# Line displacement and width bias for an unbalanced alternating phase mask

## Statement

An alternating phase mask has openings at pitch $p$. Opening 1 has width $w_1$ and amplitude $t_1$. Opening 2 has width $w_2$ and amplitude $-t_2e^{i\varepsilon}$. The amplitudes repeat with period $2p$, and the image is formed by the diffraction orders $0$ and $\pm1$. Let $\psi$ be the defocus phase of the zeroth order relative to the first orders, and let

$$
s_j=\sin\frac{\pi w_j}{2p},\qquad
\Sigma=\frac{\pi}{4p}\,\mathrm{Re}\!\left[e^{i\psi}\,\frac{t_1w_1-t_2w_2e^{i\varepsilon}}{t_1s_1+t_2s_2e^{i\varepsilon}}\right],\qquad |\Sigma|<1 .
$$

**1. Displacement.** With the centre of opening 1 at $x=0$, the two dark lines in one period lie at

$$
x_\pm=\pm\left(\frac p2+\delta\right),\qquad \delta=\frac p\pi\arcsin\Sigma .
$$

Adjacent lines therefore move in opposite directions by the same distance $|\delta|$.

**2. Small errors.** For equal widths $w_1=w_2=w$, with $t_1-1$, $t_2-1$ and $\varepsilon$ small of first order,

$$
\delta\simeq\frac{w\,\big[(t_1-t_2)\cos\psi+\varepsilon\sin\psi\big]}{8\sin\!\big(\pi w/(2p)\big)} .
$$

**3. Width bias.** The zeroth order vanishes if and only if $\varepsilon=0$ and

$$
t_1w_1=t_2w_2 .
$$

The dark lines then stay at $x=\pm p/2$ for every defocus phase.

## Premises and conventions

1. **Coordinates.** Lines and openings run along $y$. All mask lengths are divided by the reduction ratio of the lens, so $p$, $w_1$ and $w_2$ are lengths on the image scale. The openings do not overlap: $w_1,w_2>0$ and $w_1+w_2<2p$.

2. **Mask field.** The illumination is one coherent plane wave at normal incidence, with its electric field along $y$. The field leaving the mask is modelled as constant across each opening and zero between openings. The constants $t_1$ and $-t_2e^{i\varepsilon}$ are effective amplitudes, which may be taken from a solution of Maxwell's equations for the mask topography. They belong to the widths actually chosen. Here $t_1,t_2>0$ and $-\pi<\varepsilon<\pi$.

3. **Phase.** Fields vary in time as $e^{-i\omega t}$. The ideal phase step between the openings is $\pi$, and $\varepsilon$ is the departure from it.

4. **Lens.** The orders $0$ and $\pm1$ pass with equal weight and without aberration other than defocus. All other orders are blocked. For vacuum wavelength $\lambda$ and numerical aperture $\mathrm{NA}$, order $n$ needs $|n|\lambda/(2p)\le\mathrm{NA}$, so the three-beam condition is
$$
\frac{\lambda}{2p}\le \mathrm{NA}<\frac{\lambda}{p}.
$$

5. **Dark line.** The position of a dark line is the position of its intensity minimum. Intensity means the squared modulus of the electric field.

## Proof

### Step 1: diffraction orders

The mask field $m(x)$ has period $2p$, so its Fourier series is

$$
m(x)=\sum_n F_n e^{i\pi nx/p},\qquad
F_n=\frac1{2p}\int_{-p/2}^{3p/2}m(x)\,e^{-i\pi nx/p}\,dx .
$$

The integration limits may be shifted together, should an opening cross one of them, because the integrand has period $2p$. One period contains opening 1 centred at $0$ and opening 2 centred at $p$. For $n=0$ the integral adds the products of amplitude and width:

$$
F_0=\frac{t_1w_1-t_2w_2e^{i\varepsilon}}{2p}.
$$

For $n=\pm1$, the integral over opening 1 is

$$
\int_{-w_1/2}^{w_1/2}e^{\mp i\pi x/p}\,dx=\frac{2p}{\pi}\sin\frac{\pi w_1}{2p}=\frac{2p}{\pi}s_1 .
$$

The integral over opening 2 has the same form with $s_2$, multiplied by $e^{\mp i\pi}=-1$ because its centre is at $p$. This factor cancels the minus sign in the amplitude $-t_2e^{i\varepsilon}$. Hence

$$
F_{1}=F_{-1}=\frac{t_1s_1+t_2s_2e^{i\varepsilon}}{\pi}.
$$

The openings thus subtract in the zeroth order and add in the first orders. Since $0<w_j<2p$, both $s_j$ are positive. The sum $t_1s_1+t_2s_2e^{i\varepsilon}$ could vanish only for $e^{i\varepsilon}=-1$, which premise 2 excludes. So $F_1\neq0$.

### Step 2: defocus phase

Let the image medium have refractive index $n_i$, and let $z$ be the distance from best focus along the direction of propagation. Order $n$ has transverse wavenumber $\pi n/p$. The Helmholtz equation gives its axial wavenumber

$$
k_n=\sqrt{\left(\frac{2\pi n_i}{\lambda}\right)^2-\left(\frac{\pi n}{p}\right)^2}.
$$

The orders $+1$ and $-1$ acquire the same phase $k_1z$. Taking out this common factor leaves the intensity unchanged and gives the zeroth order the relative phase

$$
\psi=(k_0-k_1)z=\frac{2\pi z}{\lambda}\left[n_i-\sqrt{n_i^2-\left(\frac{\lambda}{2p}\right)^2}\right].
$$

All fields point along $y$, so they add as scalars:

$$
E(x)=F_0e^{i\psi}+F_1\left(e^{i\pi x/p}+e^{-i\pi x/p}\right)
=F_0e^{i\psi}+2F_1\cos\frac{\pi x}{p}.
$$

### Step 3: intensity minima

Write $c=\cos(\pi x/p)$. The intensity is a quadratic function of the real variable $c$:

$$
I=|F_0|^2+4c\,\mathrm{Re}\!\left(F_0e^{i\psi}F_1^*\right)+4|F_1|^2c^2 .
$$

Completing the square gives

$$
I=4|F_1|^2(c+\Sigma)^2+I_{\min},
$$

with

$$
\Sigma=\frac{\mathrm{Re}(F_0e^{i\psi}F_1^*)}{2|F_1|^2}
=\frac12\mathrm{Re}\!\left(\frac{F_0e^{i\psi}}{F_1}\right),
\qquad
I_{\min}=\frac{\left[\mathrm{Im}(F_0e^{i\psi}F_1^*)\right]^2}{|F_1|^2}.
$$

The last expression follows from $|F_0|^2|F_1|^2=[\mathrm{Re}(F_0e^{i\psi}F_1^*)]^2+[\mathrm{Im}(F_0e^{i\psi}F_1^*)]^2$. Inserting $F_0$ and $F_1$ from Step 1 into $\Sigma$ produces the factor $\tfrac12\cdot\pi/(2p)=\pi/(4p)$ and hence the expression in the statement.

As $x$ runs through one period, $c$ covers the interval from $-1$ to $1$. Since $|\Sigma|<1$, the value $c=-\Sigma$ is reached, and there the intensity has its lowest value $I_{\min}$. The positions in $-p<x<p$ are

$$
x_\pm=\pm\frac p\pi\arccos(-\Sigma)
=\pm\left(\frac p2+\frac p\pi\arcsin\Sigma\right),
$$

because $\arccos(-\Sigma)=\pi/2+\arcsin\Sigma$. This proves part 1.

For $\delta>0$ both lines move away from opening 1. The distance between the lines on either side of opening 1 becomes $p+2\delta$, and the distance across opening 2 becomes $p-2\delta$.

### Step 4: equal widths and small errors

For $w_1=w_2=w$ and $s=\sin(\pi w/(2p))$,

$$
\Sigma=\frac{\pi w}{4ps}\,\mathrm{Re}\!\left(\rho e^{i\psi}\right),\qquad
\rho=\frac{t_1-t_2e^{i\varepsilon}}{t_1+t_2e^{i\varepsilon}} .
$$

Put $t_1=1+a_1$ and $t_2=1+a_2$, with $a_1$, $a_2$ and $\varepsilon$ small of first order. The numerator of $\rho$ is $a_1-a_2-i\varepsilon$ plus terms of second order. The denominator is $2$ plus terms of first order. Therefore

$$
\rho=\frac{t_1-t_2-i\varepsilon}{2}+\text{second order},
$$

$$
\mathrm{Re}(\rho e^{i\psi})=\frac{(t_1-t_2)\cos\psi+\varepsilon\sin\psi}{2}+\text{second order}.
$$

To first order $\arcsin\Sigma=\Sigma$, so

$$
\delta\simeq\frac p\pi\cdot\frac{\pi w}{4ps}\cdot\frac{(t_1-t_2)\cos\psi+\varepsilon\sin\psi}{2}
=\frac{w\big[(t_1-t_2)\cos\psi+\varepsilon\sin\psi\big]}{8s}.
$$

This proves part 2. The bracket is the first-order part of $\mathrm{Re}[(t_1-t_2e^{i\varepsilon})e^{i\psi}]$.

Two special cases follow from $\rho$ without expansion:

- **Pure amplitude error**, $\varepsilon=0$. Here $\rho=(t_1-t_2)/(t_1+t_2)$ is real. The displacement is even in $\psi$ and is present at best focus.
- **Pure phase error**, $t_1=t_2$. Multiplying numerator and denominator of $\rho$ by $e^{-i\varepsilon/2}$ gives $\rho=-i\tan(\varepsilon/2)$, so
$$
\Sigma=\frac{\pi w}{4ps}\tan\frac{\varepsilon}{2}\,\sin\psi .
$$
The displacement is odd in $\psi$ and vanishes at best focus.

### Step 5: removing the zeroth order

The squared modulus of $F_0$ is

$$
4p^2|F_0|^2=\left|t_1w_1-t_2w_2e^{i\varepsilon}\right|^2
=(t_1w_1-t_2w_2)^2+4t_1w_1t_2w_2\sin^2\frac\varepsilon2 .
$$

Both terms are non-negative, so $F_0=0$ requires both to vanish. Amplitudes and widths are positive and $|\varepsilon|<\pi$. The second term therefore vanishes if and only if $\varepsilon=0$, and the first if and only if $t_1w_1=t_2w_2$.

With $F_0=0$ the intensity is

$$
I=4|F_1|^2\cos^2\frac{\pi x}{p}.
$$

Its zeros lie at $x=\pm p/2$, and $\psi$ no longer appears. This proves part 3. If $t_1$, $t_2$ and $\varepsilon$ are held fixed, a width bias can thus cancel the zeroth order caused by an amplitude error, whereas a phase error leaves a remainder for every choice of widths.

### Step 6: printed line midpoints

Suppose a line is printed where $I$ lies below a threshold $I_t>I_{\min}$. Step 3 places its edges at $c=-\Sigma\pm q$, where

$$
q=\frac{\sqrt{I_t-I_{\min}}}{2|F_1|},\qquad |\Sigma|+q<1 .
$$

The edges of the line near $+p/2$ are $p/2+(p/\pi)\arcsin(\Sigma\pm q)$. Its midpoint is displaced by

$$
\delta_m=\frac{p}{2\pi}\big[\arcsin(\Sigma+q)+\arcsin(\Sigma-q)\big]
\simeq\frac{p}{\pi}\,\frac{\Sigma}{\sqrt{1-q^2}},
$$

where the last form is of first order in $\Sigma$ at fixed $q$. The midpoint thus moves farther than the intensity minimum, by the factor $1/\sqrt{1-q^2}$ in this order. Since $I(x)=I(-x)$, the adjacent line is the mirror image: it has the same printed width and the opposite midpoint displacement.

## Numerical illustration

Take a pitch $p=$ 150 nm, a wavelength $\lambda=$ 193 nm, a pure phase error $\varepsilon=$ 5° with $t_1=t_2=1$, and a defocus phase $\psi=$ 0.5 rad. The model further uses an assumed opening width $w=$ 75 nm for both openings, an assumed numerical aperture of 0.85 and an assumed image-side index $n_i=$ 1.

**Orders.** The limits of the three-beam condition are $\lambda/(2p)=$ 0.643 and $\lambda/p=$ 1.29. The assumed aperture lies between them, so the orders $0$ and $\pm1$ form the image.

**Defocus.** The relation of Step 2 converts the defocus phase to a distance $z=$ 65.5 nm from best focus.

**Displacement.** The formula for a pure phase error gives

$\Sigma=$ 0.0116, and hence $\delta=(p/\pi)\arcsin\Sigma=$ 0.555 nm.

The first-order formula $w\varepsilon\sin\psi/(8s)$ gives 0.555 nm; the relative difference between the two is 6.6 × 10⁻⁴.

**Line positions.** Both dark lines move away from opening 1. Their separation across opening 1 is $p+2\delta=$ 151.11 nm, and across opening 2 it is $p-2\delta=$ 148.89 nm. The intensity at the minima is $I_{\min}/(4|F_1|^2)=$ 4.53 × 10⁻⁴. 

The displacement from a phase error changes sign at best focus, whereas that from an amplitude error is largest there and equal on both sides of focus. The curves show $\delta$ against $\psi$ for $p=$ 150 nm and $w_1=w_2=$ 75 nm, one for $\varepsilon=$ 5° with $t_1=t_2$, the other for $\varepsilon=0$ with $(t_1-t_2)/(t_1+t_2)=$ 0.0437, which gives the same $|\rho|$. The horizontal line at zero marks the case $\varepsilon=0$ with widths chosen so that $t_1w_1=t_2w_2$, where defocus leaves the dark lines in place.

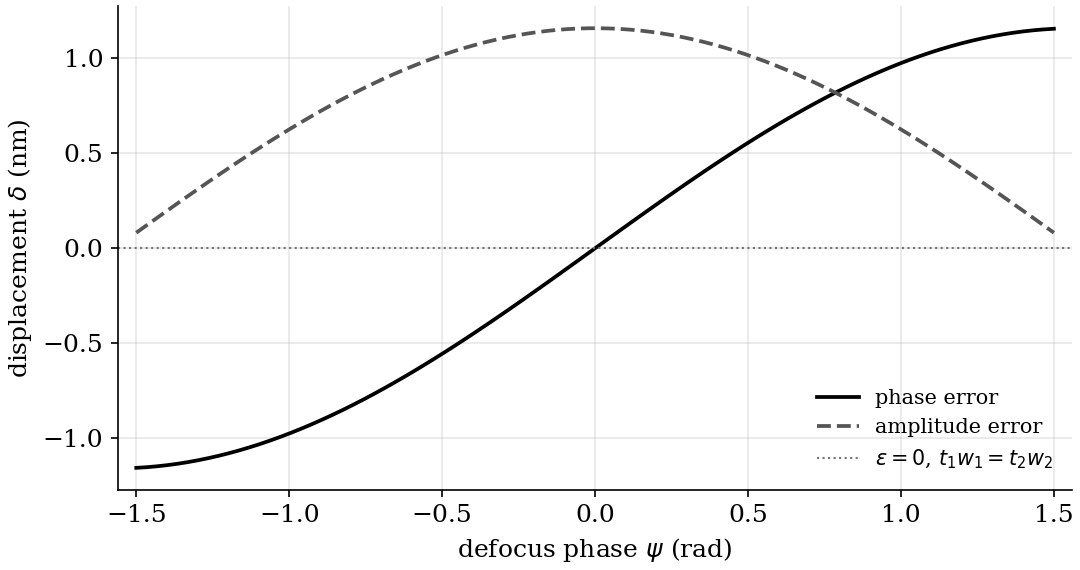

